\section*{Hole masses of a herringbone molecular layer: solution key (20 marks)}

\subsection*{Problem}

A model layer has a rectangular cell with edges $a$ and $b$ along orthogonal axes. Molecule A sits at the corner of the cell and molecule B, which has the other orientation, at its centre. Each molecule carries one orbital. The orbitals are orthonormal, and their common site energy is set to zero. The transfer integral is $t_a$ between like molecules separated by $\pm a$ along the $a$ axis, and $t_b$ between each molecule and its four diagonal neighbours. Both are positive matrix elements of the electron Hamiltonian, and all other transfer integrals vanish.

The assumed parameters are $t_a=70$ meV, $t_b=90$ meV, $a=0.6$ nm and $b=0.8$ nm. They describe a model layer with comparable couplings in both directions.

\begin{enumerate}
\item[(a)] Set up the Hamiltonian in two basis functions and find both bands. (5 marks)
\item[(b)] Locate the top of the bands. (3 marks)
\item[(c)] Derive the hole masses along $a$ and $b$. (5 marks)
\item[(d)] Evaluate them, and check them against the eigenvalues at a phase step of $\theta=0.1$. (4 marks)
\item[(e)] Compare them with the general sum over bonds, and find the $t_a$ that makes the two masses equal. (3 marks)
\end{enumerate}

\subsection*{(a) Two basis functions, two bands}

For each orientation $s=\mathrm{A},\mathrm{B}$, form one Bloch sum over the $N$ molecules of that orientation, with the phase taken at the position of each molecule:
\begin{equation}
|\mathbf k,s\rangle=\frac{1}{\sqrt N}\sum_{\mathbf r\in s}e^{i\mathbf k\cdot\mathbf r}\,|\mathbf r\rangle .
\end{equation}
Write $\theta_a=k_a a$ and $\theta_b=k_b b$. The two like neighbours at $\pm a$ give the diagonal element
\begin{equation}
d=t_a\left(e^{i\theta_a}+e^{-i\theta_a}\right)=2t_a\cos\theta_a .
\end{equation}
The four unlike neighbours at $(\pm a/2,\pm b/2)$ give the off-diagonal element
\begin{equation}
g=t_b\sum_{\pm,\pm}e^{i(\pm\theta_a\pm\theta_b)/2}
=4t_b\cos\frac{\theta_a}{2}\cos\frac{\theta_b}{2}.
\end{equation}
The Hamiltonian is therefore
\begin{equation}
H(\mathbf k)=\begin{pmatrix} d & g\\ g & d\end{pmatrix}.
\end{equation}
Its eigenvectors are $(1,\pm1)/\sqrt2$ at every $\mathbf k$, with eigenvalues $d\pm g$:
\begin{equation}
E_\pm=2t_a\cos(k_a a)\pm4t_b\cos\frac{k_a a}{2}\cos\frac{k_b b}{2}.
\label{eq:bands}
\end{equation}
\emph{Marks: 1 for $d$, 2 for $g$, 2 for the eigenvalues.}

\subsection*{(b) Top of the bands}

In the zone $-\pi<\theta_a,\theta_b\le\pi$ both half-angle cosines are non-negative. Hence $g\ge0$ and $E_+\ge E_-$, so the top lies on $E_+$. Since no cosine exceeds 1 and both integrals are positive,
\begin{equation}
E_+\le E_{\mathrm{top}}=2t_a+4t_b .
\end{equation}
Equality requires $\cos\theta_a=1$, hence $\theta_a=0$, and then $\cos(\theta_b/2)=1$, hence $\theta_b=0$. The top is the single point $\mathbf k=0$. There the other band lies lower by $2g=8t_b$, so the top is non-degenerate. With the assumed parameters, $E_{\mathrm{top}}=500$ meV and the separation is $720$ meV.

\emph{Marks: 1 for the branch, 2 for the position with its proof.}

\subsection*{(c) Hole masses}

A hole has the energy $-E$ of the missing electron, up to a constant. Its masses are defined as positive quantities by
\begin{equation}
E_+=E_{\mathrm{top}}-\frac{\hbar^2k_a^2}{2m_a}-\frac{\hbar^2k_b^2}{2m_b}+O(k^4).
\label{eq:massdef}
\end{equation}
To second order, the two terms of $E_+$ are
\begin{align}
2t_a\cos(k_a a)&\simeq2t_a-t_a a^2k_a^2,\\
4t_b\cos\frac{k_a a}{2}\cos\frac{k_b b}{2}
&\simeq4t_b-\frac{t_b}{2}\left(a^2k_a^2+b^2k_b^2\right).
\end{align}
There is no term in $k_ak_b$, so $a$ and $b$ are the principal axes. Adding the terms gives
\begin{equation}
E_+\simeq E_{\mathrm{top}}-\frac{a^2(2t_a+t_b)}{2}k_a^2-\frac{b^2t_b}{2}k_b^2 ,
\end{equation}
and comparison with \eqref{eq:massdef} yields
\begin{equation}
\boxed{\;m_a=\frac{\hbar^2}{a^2(2t_a+t_b)},\qquad m_b=\frac{\hbar^2}{b^2t_b}\;}
\label{eq:masses}
\end{equation}
The integral $t_a$ enters $m_a$ alone, because its bonds have no component along $b$. The diagonal bonds contribute to both masses.

\emph{Marks: 2 for the expansion, 1 for the sign convention, 2 for the masses.}

\subsection*{(d) Numbers and check by diagonalisation}

With $m_0$ the free-electron mass, \eqref{eq:masses} gives
\begin{equation}
m_a=0.920\,m_0,\qquad m_b=1.32\,m_0 .
\end{equation}
For the check, take the upper eigenvalue of $H$ at $(\theta_a,\theta_b)=(\theta,0)$ and at $(0,\theta)$. From \eqref{eq:bands}, its drops below $E_{\mathrm{top}}$ are
\begin{align}
\Delta_a&=4t_a\sin^2\frac{\theta}{2}+8t_b\sin^2\frac{\theta}{4},\\
\Delta_b&=8t_b\sin^2\frac{\theta}{4}.
\end{align}
Each drop defines a finite-step mass,
\begin{equation}
m_a(\theta)=\frac{\hbar^2\theta^2}{2a^2\Delta_a},\qquad
m_b(\theta)=\frac{\hbar^2\theta^2}{2b^2\Delta_b}.
\end{equation}
The eigenvalues of the $2\times2$ matrix at $\theta=0.1$ give:

\begin{center}
\begin{tabular}{lccc}
\hline
Direction & Drop (meV) & $m(\theta)/m_0$ & $m/m_0$ from \eqref{eq:masses}\\
\hline
$a$ & 1.149 & 0.92083 & 0.92029\\
$b$ & 0.4499 & 1.3232 & 1.3229\\
\hline
\end{tabular}
\end{center}

Since $|\sin x|<|x|$ for $x\neq0$, each drop is smaller than its parabolic value, and each finite-step mass is larger than the mass at the top. As $\theta\to0$, $\sin x/x\to1$ and the finite-step masses tend to \eqref{eq:masses}.

\emph{Marks: 2 for the masses, 2 for the check.}

\subsection*{(e) Comparison with the general statement}

The upper eigenvector $(1,1)/\sqrt2$ gives all molecules equal weight. Its band is therefore a sum over the six bonds $\mathbf R$ that leave one molecule:
\begin{equation}
E_+(\mathbf k)=\sum_{\mathbf R}t_{\mathbf R}\cos(\mathbf k\cdot\mathbf R).
\end{equation}
Two derivatives at $\mathbf k=0$ give, for each principal axis $i$,
\begin{equation}
\frac{\hbar^2}{m_i}=\sum_{\mathbf R}t_{\mathbf R}R_i^2 .
\end{equation}
Counting bonds gives
\begin{align}
\frac{\hbar^2}{m_a}&=2t_a a^2+4t_b\left(\frac a2\right)^2=a^2(2t_a+t_b),\\
\frac{\hbar^2}{m_b}&=4t_b\left(\frac b2\right)^2=b^2t_b ,
\end{align}
which is \eqref{eq:masses}. The two-function model thus reproduces the general statement exactly.

The ratio of the masses is
\begin{equation}
\frac{m_b}{m_a}=\frac{a^2}{b^2}\left(1+\frac{2t_a}{t_b}\right),
\end{equation}
here $1.44$. Equal integrals $t_a=t_b$ would give $3a^2/b^2=1.69$, so equal couplings do not by themselves make the masses equal. Setting the ratio to 1 gives
\begin{equation}
t_a^{\mathrm{iso}}=\frac{t_b}{2}\left(\frac{b^2}{a^2}-1\right)=35\ \text{meV},
\end{equation}
which is positive because $b>a$. The assumed $t_a$ exceeds this value, so the hole is lighter along $a$ than along $b$.

The curve of $m_a$ falls as $t_a$ grows and crosses the horizontal line of $m_b$ at $t_a^{\mathrm{iso}}$. Both masses are plotted from \eqref{eq:masses} in units of $m_0$, with $t_b=90$ meV, $a=0.6$ nm and $b=0.8$ nm held fixed.

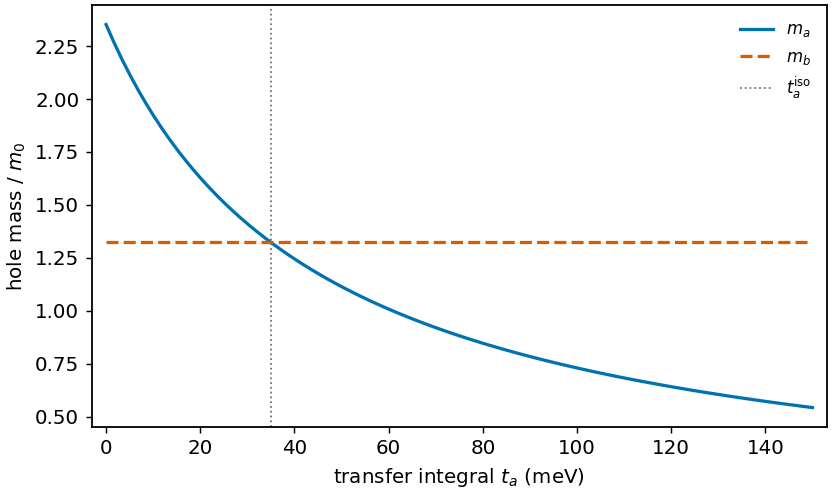

\emph{Marks: 2 for the bond sum, 1 for the equal-mass condition.}